\section*{Premises and conventions}

An electron of charge $-e$ and observed mass $m$ is bound to a fixed point nucleus of charge $Ze$ and coupled to the transverse electromagnetic field in free space. We use SI units, with $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$, $a_0=\hbar/(\alpha mc)$ and $\mathrm{Ry}=\alpha^2mc^2/2$. The letter $k=\hbar\omega$ denotes a photon \emph{energy}. The results hold under four premises.

\begin{enumerate}
\item The electron is nonrelativistic and spinless, with $H_0=\mathbf p^2/2m+V$ and $V=-Z\alpha\hbar c/r$. The state under study is $|a\rangle=|nlm_l\rangle$. Sums over the eigenstates $|b\rangle$ of $H_0$ include the continuum, and we write $\Delta_b=E_b-E_a$ and $\mathbf p_{ba}=\langle b|\mathbf p|a\rangle$.
\item The field is in its vacuum state and is treated in the Coulomb gauge and the dipole approximation: the vector potential is evaluated at the nucleus. Modes above a cutoff energy $K>Z^2\,\mathrm{Ry}$ are omitted.
\item The shift is taken to second order in the coupling to this field. The photon integral is done first for each $b$, as a principal value $\mathcal P$, which selects the real part of the shift.
\item The weights $w_b=\Delta_b|\mathbf p_{ba}|^2$ are absolutely summable, and in the continuum the weight per unit energy is bounded by a constant times $\Delta^{-3/2}$. For the $2p$ level this will be verified.
\end{enumerate}

The commutator $[H_0,\mathbf r]=-i\hbar\mathbf p/m$ gives $\mathbf p_{ba}=im\Delta_b\mathbf r_{ba}/\hbar$. States degenerate with $a$ therefore have $\mathbf p_{ba}=0$ and drop out of the sums below.

\section*{Step 1. The second-order shift}

In a quantisation volume $\mathcal V$, with modes $\mu$ of real polarisation vector $\mathbf e_\mu$ and annihilation operator $\hat a_\mu$, the coupling is
\begin{equation}
H_{\mathrm{int}}=\frac{e}{m}\mathbf A\cdot\mathbf p+\frac{e^2}{2m}\mathbf A^2,\qquad
\mathbf A=\sum_\mu\sqrt{\frac{\hbar}{2\varepsilon_0\mathcal V\omega_\mu}}\;\mathbf e_\mu\,(\hat a_\mu+\hat a_\mu^\dagger).
\end{equation}
Counting both polarisations, the interval $d\omega$ contains $\mathcal V\omega^2d\omega/(\pi^2c^3)$ modes.

\textbf{Predict.} Which of the two terms can move one level relative to another?

The $\mathbf A^2$ term contains no electron operator. Its vacuum expectation value,
\begin{equation}\label{eq:A2}
\frac{e^2}{2m}\int_0^{K/\hbar}\frac{\hbar}{2\varepsilon_0\omega}\,\frac{\omega^2\,d\omega}{\pi^2c^3}=\frac{\alpha K^2}{2\pi mc^2},
\end{equation}
is the same for every state, bound or free, and we absorb it in the zero of energy.

The $\mathbf A\cdot\mathbf p$ term changes the photon number by one, so it first contributes in second order. Summing over directions and polarisations makes the second-order operator a rotational scalar. Each $l$ occurs once in the shell $n$, so this operator is diagonal in $l$ and $m_l$, and the nondegenerate formula applies:
\begin{equation}
\delta E_{\mathrm{bare}}=-\frac{e^2}{m^2}\sum_b\sum_\mu\frac{\hbar}{2\varepsilon_0\mathcal V\omega_\mu}\,\frac{|\mathbf e_\mu\cdot\mathbf p_{ba}|^2}{\Delta_b+\hbar\omega_\mu}.
\end{equation}
The average of $|\mathbf e_\mu\cdot\mathbf p_{ba}|^2$ over directions and polarisations is $|\mathbf p_{ba}|^2/3$. Inserting the mode density gives
\begin{equation}\label{eq:bare}
\delta E_{\mathrm{bare}}=-C\sum_b|\mathbf p_{ba}|^2\,\mathcal P\!\int_0^K\frac{k\,dk}{\Delta_b+k},\qquad
C=\frac{e^2}{6\pi^2\varepsilon_0\hbar m^2c^3}=\frac{2\alpha}{3\pi m^2c^2}.
\end{equation}
The integrand tends to $1$ at large $k$, so this shift grows linearly with $K$.

\section*{Step 2. Mass renormalisation}

\textbf{Predict.} What does \eqref{eq:bare} give for a free electron, and which parameter of $H_0$ has the same effect?

For $V=0$ the eigenstates can be taken as momentum eigenstates. Then $\mathbf p$ is diagonal, the contributing state has $\Delta_b=0$, and the shift is $-CK\mathbf p^2$. A small increase $\delta m$ of the mass changes the kinetic energy by $-\delta m\,\mathbf p^2/(2m^2)$. The two agree for
\begin{equation}
\delta m=2m^2CK=\frac{4\alpha K}{3\pi c^2}.
\end{equation}
The observed mass $m$ already contains this increase. The Hamiltonian must therefore be written with the bare mass $m-\delta m$, which to our order adds $+CK\mathbf p^2$ to $H_0$. By completeness, $\langle a|\mathbf p^2|a\rangle=\sum_b|\mathbf p_{ba}|^2$, so the added term cancels a $1$ in each integrand of \eqref{eq:bare}. Since $1-k/(\Delta_b+k)=\Delta_b/(\Delta_b+k)$, the renormalised shift is
\begin{equation}\label{eq:ren}
\delta E=C\sum_bw_b\,\mathcal P\!\int_0^K\frac{dk}{\Delta_b+k}=C\sum_bw_b\ln\left|1+\frac{K}{\Delta_b}\right|.
\end{equation}
For a lower state, $\Delta_b<0$, the logarithms from the two sides of the pole cancel, which produces the absolute value.

\section*{Step 3. Separating the cutoff}

\textbf{Predict.} The continuum contains states with $\Delta_b>K$ however large $K$ is. May we still replace the logarithm by $\ln(K/|\Delta_b|)$?

The replacement omits $C\sum_bw_b\ln|1+\Delta_b/K|$. Bound states have $|\Delta_b|<Z^2\,\mathrm{Ry}$ and summable weights, so their part falls as $1/K$. In the continuum, put $\Delta=Ky$ and use premise 4: that part is at most a constant times
\begin{equation}
K^{-1/2}\int_0^\infty y^{-3/2}\ln(1+y)\,dy .
\end{equation}
The integral converges at both ends, so the omitted sum vanishes as $K\to\infty$. Measuring energies in units of $Z^2\,\mathrm{Ry}$, we obtain the large-cutoff form
\begin{equation}\label{eq:split}
\delta E=C\ln\frac{K}{Z^2\,\mathrm{Ry}}\sum_bw_b-C\sum_bw_b\ln\frac{|\Delta_b|}{Z^2\,\mathrm{Ry}}.
\end{equation}

\section*{Step 4. The sum rule and Bethe's formula}

\textbf{Predict.} The coefficient of $\ln K$ is proportional to $\sum_bw_b$. For which orbital angular momenta does it vanish?

Expanding a double commutator and inserting the states $b$ gives $\sum_i\langle a|[p_i,[H_0,p_i]]|a\rangle=2\sum_bw_b$. Direct evaluation gives $[H_0,p_i]=i\hbar\,\partial_iV$, and hence $\sum_i[p_i,[H_0,p_i]]=\hbar^2\nabla^2V$. Poisson's equation reads $\nabla^2V=4\pi Z\alpha\hbar c\,\delta^3(\mathbf r)$, and the hydrogenic functions have $|\psi_a(0)|^2=\delta_{l0}Z^3/(\pi n^3a_0^3)$. Therefore
\begin{equation}\label{eq:sum}
\sum_bw_b=2\pi Z\alpha\hbar^3c\,|\psi_a(0)|^2=W_n\,\delta_{l0},\qquad
W_n=\frac{2(Z\alpha)^4m^3c^4}{n^3}.
\end{equation}
The sum vanishes for every $l>0$. Using the same normalisation $W_n$ for all $l$, define the Bethe logarithm by
\begin{equation}\label{eq:k0}
\ln\frac{k_0}{Z^2\,\mathrm{Ry}}=\frac{1}{W_n}\sum_bw_b\ln\frac{|\Delta_b|}{Z^2\,\mathrm{Ry}}.
\end{equation}
Equation \eqref{eq:split} becomes
\begin{equation}\label{eq:bethe}
\delta E(nl)=\frac{4\alpha(Z\alpha)^4mc^2}{3\pi n^3}\left[\delta_{l0}\ln\frac{K}{Z^2\,\mathrm{Ry}}-\ln\frac{k_0}{Z^2\,\mathrm{Ry}}\right].
\end{equation}
For an $s$ level the bracket is $\ln(K/k_0)$. The premises do not fix $K$; the additional choice $K=mc^2$ gives Bethe's formula,
\begin{equation}
\delta E(ns)=\frac{4\alpha(Z\alpha)^4mc^2}{3\pi n^3}\,\ln\frac{mc^2}{k_0}.
\end{equation}
For $l>0$ the cutoff drops out of \eqref{eq:bethe}, and only the Bethe logarithm survives.

\section*{Step 5. Power's refractive-index form}

Now regard the atom as a medium that alters the field modes. Let $\alpha_{\mathrm p}(\omega)$ be its polarisability, averaged over orientations. One atom in $\mathcal V$ gives the relative permittivity $1+\alpha_{\mathrm p}/(\varepsilon_0\mathcal V)$ and, to first order in $1/\mathcal V$, the refractive index $\eta=1+\alpha_{\mathrm p}/(2\varepsilon_0\mathcal V)$.

\textbf{Predict.} Does a positive polarisability raise or lower the zero-point energy of a mode?

At fixed wave vector the frequency changes from $\omega$ to $\omega/\eta$, so the energy is lowered: $\hbar\omega/2$ changes by $-\hbar\omega\,\alpha_{\mathrm p}/(4\varepsilon_0\mathcal V)$. Sum this over the modes and subtract the same quantity for a free electron, whose equation of motion gives $\alpha_{\mathrm{free}}=-e^2/(m\omega^2)$. We take the result as the definition of Power's shift,
\begin{equation}\label{eq:power}
\delta E_{\mathrm P}=-\frac{\hbar}{4\pi^2\varepsilon_0c^3}\,\mathcal P\!\int_0^{K/\hbar}\omega^3\left[\alpha_{\mathrm p}(\omega)-\alpha_{\mathrm{free}}(\omega)\right]d\omega .
\end{equation}
The subtracted free-electron energy is $\alpha K^2/(2\pi mc^2)$, the constant \eqref{eq:A2}.

To compare \eqref{eq:power} with \eqref{eq:ren}, use the Kramers--Heisenberg formula for the undamped linear dipole response,
\begin{equation}
\alpha_{\mathrm p}=\frac{e^2\hbar^2}{m}\sum_b\frac{f_b}{\Delta_b^2-k^2},\qquad
f_b=\frac{2m\Delta_b|\mathbf r_{ba}|^2}{3\hbar^2}=\frac{2w_b}{3m\Delta_b^2}.
\end{equation}
For a local potential the Thomas--Reiche--Kuhn rule gives $\sum_bf_b=1$, with lower states counted negatively. We may thus write $\alpha_{\mathrm{free}}=-(e^2\hbar^2/m)\sum_bf_b/k^2$ and subtract term by term:
\begin{equation}
\alpha_{\mathrm p}-\alpha_{\mathrm{free}}=\frac{2e^2\hbar^2}{3m^2}\sum_b\frac{w_b}{k^2(\Delta_b^2-k^2)}.
\end{equation}
With $\omega^3d\omega=k^3dk/\hbar^4$, the constants in \eqref{eq:power} combine into $C$:
\begin{equation}\label{eq:powersum}
\delta E_{\mathrm P}=C\sum_bw_b\,\mathcal P\!\int_0^K\frac{k\,dk}{k^2-\Delta_b^2}=\frac C2\sum_bw_b\ln\left|\frac{K^2}{\Delta_b^2}-1\right|.
\end{equation}

\textbf{Predict.} Do \eqref{eq:ren} and \eqref{eq:powersum} agree term by term, or in a limit?

Their difference is
\begin{equation}
\delta E-\delta E_{\mathrm P}=\frac C2\sum_bw_b\ln\left|\frac{K+\Delta_b}{K-\Delta_b}\right|,
\end{equation}
whose terms are nonzero at finite $K$. The bound part again falls as $1/K$. The continuum part is at most a constant times $K^{-1/2}\int_0^\infty y^{-3/2}\ln|(1+y)/(1-y)|\,dy$. This integral converges at both ends and at the logarithmic singularity $y=1$. The difference therefore vanishes as $K\to\infty$, and Power's form leads to the same result \eqref{eq:bethe}.

\section*{Step 6. The weights of hydrogen $2p$}

Set $Z=1$, $n=2$, $l=1$, and use atomic units: lengths in $a_0$, energies in $2\,\mathrm{Ry}$ and weights in $m(2\,\mathrm{Ry})^2$. Then $W_2=1/4$. Write $x=\Delta/\mathrm{Ry}$, so that a bound shell $\nu$ has $x=1/4-1/\nu^2$ and $\Delta=x/2$.

\textbf{Predict.} Which states carry weight, and which of them supplies the negative weight that \eqref{eq:sum} requires?

The dipole selection rule allows final angular momenta $L=0$ and $L=2$, with angular factors $1/3$ and $2/3$. The shell $\nu=2$ drops out by degeneracy, so the negative weight belongs to $1s$, the single lower state. With the radial function $R_{21}=re^{-r/2}/\sqrt{24}$,
\begin{equation}\label{eq:wdef}
w_\nu=\left(\frac x2\right)^3\left(\frac13I_0^2+\frac23I_2^2\right),\qquad I_L=\int_0^\infty r^3R_{21}R_{\nu L}\,dr .
\end{equation}
The normalised final radial functions are
\begin{equation}
R_{\nu L}=\frac{N_L\,r^Le^{-r/\nu}}{(2L+1)!}\,{}_1F_1\!\left(L+1-\nu;2L+2;\frac{2r}{\nu}\right),\qquad
N_L^2=\frac{4^{L+1}}{\nu^3}\prod_{j=1}^L\left(1-\frac{j^2}{\nu^2}\right).
\end{equation}
Integrating the hypergeometric series term by term gives a binomial series, whose sum is
\begin{equation}
\int_0^\infty r^{L+1}e^{-\lambda r}R_{\nu L}\,dr=N_LG_L(\lambda),\qquad
G_L=\frac{1}{(\lambda^2-\nu^{-2})^{L+1}}\left(\frac{\lambda-1/\nu}{\lambda+1/\nu}\right)^{\nu}.
\end{equation}
Each operation $-\partial_\lambda$ supplies one more power of $r$, so $I_L=(N_L/\sqrt{24})(-\partial_\lambda)^{3-L}G_L$ at $\lambda=1/2$. Repeated use of $G_L'=2[1-(L+1)\lambda]G_L/(\lambda^2-\nu^{-2})$ gives, at that point, $-G_0'''=4\rho^\nu/x^3$ and $-G_2'=\rho^\nu/x^4$, where $\rho=(\nu-2)/(\nu+2)$. Hence
\begin{equation}
I_0^2=\frac{8\rho^{2\nu}}{3\nu^3x^6},\qquad I_2^2=\frac{8(4x+3)\rho^{2\nu}}{3\nu^3x^7}.
\end{equation}
The second expression vanishes for $\nu=1$, which has no $d$ state. Substitution in \eqref{eq:wdef} yields
\begin{equation}\label{eq:wb}
w_\nu=\frac{2+3x}{3\nu^3x^4}\left(\frac{\nu-2}{\nu+2}\right)^{2\nu},\qquad \nu=1,3,4,\dots
\end{equation}

The energy-normalised Coulomb functions of energy $q^2/2$ follow from $R_{\nu L}$ by replacing the factor $\nu^{-3}$ in $N_L^2$ with $(1-e^{-2\pi/q})^{-1}$ and setting $1/\nu=iq$ elsewhere. The integral for $G_L$ carries over by analytic continuation. Now $x=1/4+q^2$ and $\rho=e^{-2i\arctan 2q}$, and the energy interval is $q\,dq$, so
\begin{equation}\label{eq:wc}
dw=\frac{2+3x}{3x^4}\,\frac{\exp[-(4/q)\arctan 2q]}{1-e^{-2\pi/q}}\;q\,dq .
\end{equation}
The bound weights fall as $\nu^{-3}$. The continuum weight per unit energy is finite at threshold and approaches $1/(2\pi q^5)$, proportional to $\Delta^{-5/2}$, at large $q$. Premise 4 is therefore satisfied.

\section*{Step 7. Numerical illustration: the $2p$ shift}

We add the terms \eqref{eq:wb} up to $\nu=100$, replace the rest of the series by an integral over $\nu$ starting half a unit higher, and integrate \eqref{eq:wc} numerically.

\begin{center}
\begin{tabular}{lrr}
States & $\sum w$ & $\sum w\ln|x|$\\
\hline
$1s$ & $-0.029264$ & $0.008419$\\
bound, $\nu\ge3$ & $0.008918$ & $-0.016080$\\
continuum & $0.020346$ & $0.000157$
\end{tabular}
\end{center}

The upward transitions have total weight $0.029264$, which cancels the $1s$ weight as \eqref{eq:sum} demands. The oscillator strengths $f=8w/(3x^2)$ add to $1.00000$, in agreement with the Thomas--Reiche--Kuhn rule.

\textbf{Predict.} The weighted geometric mean of the upward transition energies is $\bar x\,\mathrm{Ry}$, with $\bar x=0.580$, and $1s$ lies $\tfrac34\,\mathrm{Ry}$ below $2p$. Does the level rise or fall?

Because the upward and downward weights cancel, \eqref{eq:split} reduces to $\delta E=C|w_1|\ln[3/(4\bar x)]$. Since $\bar x<3/4$, the level rises. From \eqref{eq:k0} and the last column of the table,
\begin{equation}
\ln\frac{k_0}{\mathrm{Ry}}=4\sum w\ln|x|=-0.030017.
\end{equation}
Back in SI units, the prefactor of \eqref{eq:bethe} for $n=2$ is $\alpha^5mc^2/(6\pi)$, or $135.64$ MHz after division by Planck's constant $h$. The shift of the spinless, fixed-nucleus dipole model is thus
\begin{equation}
\frac{\delta E(2p)}{h}=-\frac{\alpha^5mc^2}{6\pi h}\,\ln\frac{k_0}{\mathrm{Ry}}=+4.0716\ \mathrm{MHz}.
\end{equation}
At the finite cutoff $K=mc^2$, the same weights give $4.0728$ MHz in the mass-renormalised sum \eqref{eq:ren} and $4.0716$ MHz in Power's sum \eqref{eq:powersum}. Both lie within one part in a thousand of the cutoff-independent value set by the Bethe logarithm.

The plot below follows the two sums for hydrogen $2p$ as functions of the cutoff $K$, with the same weights. They differ widely when $K$ is only a few $\mathrm{Ry}$, but both approach 4.0716 MHz as $K$ grows, Power's sum the sooner. Both curves are flat on this scale well before $K$ reaches $mc^2$.

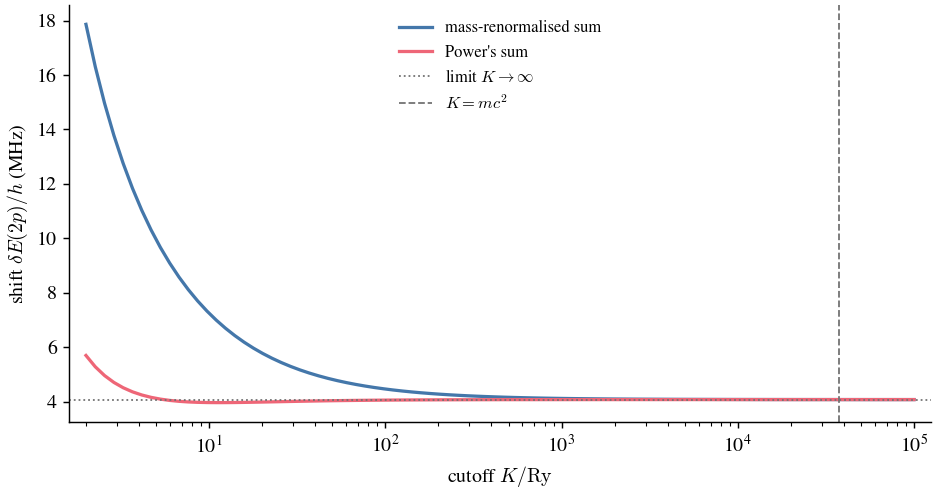

